Question

In collinear H + H₂ → H₂ + H at fixed energy and initial level, the initial vibrational phase q is uniform on [0, 2π), and ⟨…⟩ denotes the average over it. The product vibrational action is (n′ + 1/2)h, so quantum levels lie at integer n′. Take a model in which every trajectory reacts and

n′(q) = c + A cos q,

with assumed values c = 1 and A = 1.2. The probability of level m = 1 is estimated, without renormalisation over levels, as the mean of the weight w = G(n′ − m), where

G(x) = exp[−x²/(2ε²)]/(ε√(2π)), ε = 0.1.

Predict, then calculate, how each change affects the probability, the bias of the estimate and the useful fraction of trajectories.

(a) ε is halved.
(b) A is halved.
(c) c is raised by A/2.
(d) Interference is partly retained.
(e) A second quantised mode is added, with its own Gaussian.
(f) The two modes of (e) share one Gaussian in energy.

Solution

Start from the primitive classical S matrix for real, simple roots qₖ of n′(q) = m, with phases φₖ:

S = Σₖ √pₖ exp(iφₖ), pₖ = 1/(2π|dn′/dq|) at qₖ.

For uniformly random phase differences the cross terms of |S|² average to zero. Since δ(n′(q) − m) = Σₖ δ(q − qₖ)/|dn′/dq|, what remains is

P = Σₖ pₖ = ⟨δ(n′ − m)⟩ = ρ(m),

where ρ is the probability density of n′. The mean weight is ρ convolved with G, which has unit area, zero mean and variance ε². For ρ smooth near m, Taylor expansion gives

⟨w⟩ = P + ε²ρ″(m)/2 + O(ε⁴).

Gaussian binning therefore tends to the random-phase probability as ε → 0.

Define the relative bias b = ⟨w⟩/P − 1 and the useful fraction f = ⟨w⟩²/⟨w²⟩. Then N independent trajectories estimate ⟨w⟩ with relative variance (1/f − 1)/N. Because ∫G² dx = 1/(2ε√π), the leading term of ⟨w²⟩ is P/(2ε√π).

In the model, put d = m − c. For |d| < A there are two roots, both with |dn′/dq| = √(A² − d²). Hence, with b and f to leading order for ε ≪ A − |d|,

P = 1/[π√(A² − d²)],
b ≈ ε²(A² + 2d²)/[2(A² − d²)²],
f ≈ (2ε√π)P.

The reference case has d = 0 and P = 0.265. The formulas predict b ≈ 0.347% and f ≈ 0.0940; quadrature over q gives 0.353% and 0.0945.

(a) Narrower Gaussian

P does not contain ε. A window half as wide samples less of the curvature of ρ and catches half as many trajectories, so b should fall to 1/4 and f to 1/2 of its reference value. Quadrature gives factors 0.247 and 0.498. At fixed N the relative variance rises by a factor 2.11.

(b) Smaller amplitude

The slope at the roots halves, so trajectories crowd around m: P and f should double, while b ≈ (ε/A)²/2 should quadruple. Calculation gives P = 0.531, with factors 2.03 for f and 4.22 for b.

(c) Shifted centre

Now d = −A/2. The level lies nearer the minimum of n′(q), where the slope vanishes, so ρ is larger and more curved. P and f should rise by 2/√3 = 1.15 and b by 8/3. Calculation gives P = 0.306, with factors 1.17 for f and 2.80 for b.

(d) Partial coherence

Let the phase difference Δ of the two roots be normally distributed, with assumed mean π and assumed standard deviation σ = 1 rad. Destructive interference is favoured, so the probability should fall. The roots have equal weights P/2, so |S|² = P(1 + cos Δ), whose average is

P[1 − exp(−σ²/2)] = 0.104.

This is a fall of 60.7%, which vanishes as σ → ∞. The weights contain no φₖ, so ⟨w⟩ and f are unchanged, and binning overestimates this probability by a factor 2.55.

(e) Second mode

Extend the model to s harmonic modes of equal frequency, with independent phases and the same action function, each ending in level m. For a product of Gaussians the averages factorise. The probability becomes P^s, the bias (1 + b)^s − 1 ≈ sb, and the useful fraction f^s, proportional to ε^s at leading order.

For two modes the bias should double and the useful fraction shrink by the factor f. Calculation gives probability 0.0704, bias 0.707% and useful fraction 0.00894. Equal relative variance needs 11.6 times as many trajectories.

(f) One Gaussian in energy

Put uᵢ = nᵢ′ − m. The energy mismatch in vibrational quanta is v = u₁ + u₂. Take w = G(v) when both |uᵢ| < 1/2, and zero otherwise. One narrow constraint replaces two, so the useful fraction should rise and scale as ε. The weight now accepts a whole segment of v = 0, along which both densities exceed their central minimum, so its mean should tend to a limit above P².

The density of v within the accepted cell is

g(v) = ∫ρ(m + v/2 + y) ρ(m + v/2 − y) dy, over |y| < (1 − |v|)/2.

As ε → 0, ⟨w⟩ tends to

g(0) = ln[(A + 1/2)/(A − 1/2)]/(π²A),

which exceeds P² by 6.48%. The moving integration limits give g(v) = g(0) − |v|ρ(m + 1/2)² + O(v²). The mean of |v| under G is ε√(2/π), so

⟨w⟩ ≈ g(0) − ε√(2/π) ρ(m + 1/2)²,

and the useful fraction is 2ε√π g(0) to leading order.

At ε = 0.1 these formulas predict a bias of −3.2% relative to P² and a useful fraction 3.00 times that of (e). Quadrature gives −2.8% and a factor 2.64. In this model, energy binning gains a factor in useful trajectories that grows as 1/ε for small ε, at the cost of a bias that survives as ε → 0.

The useful fraction f is plotted against ε on logarithmic axes for c = 1, A = 1.2 and m = 1, with lines for the leading-order formulas and points for the quadrature results of the reference case, (a), (e) and (f). With a Gaussian for each of two modes, f falls as ε² when the window narrows. One Gaussian in energy restores the slope of the single mode, f ∝ ε, so the gap between the two methods widens as ε decreases.

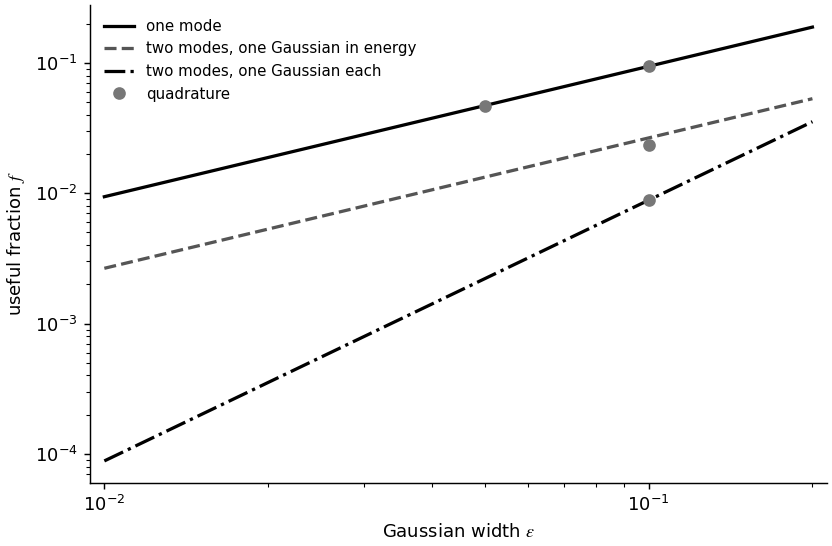

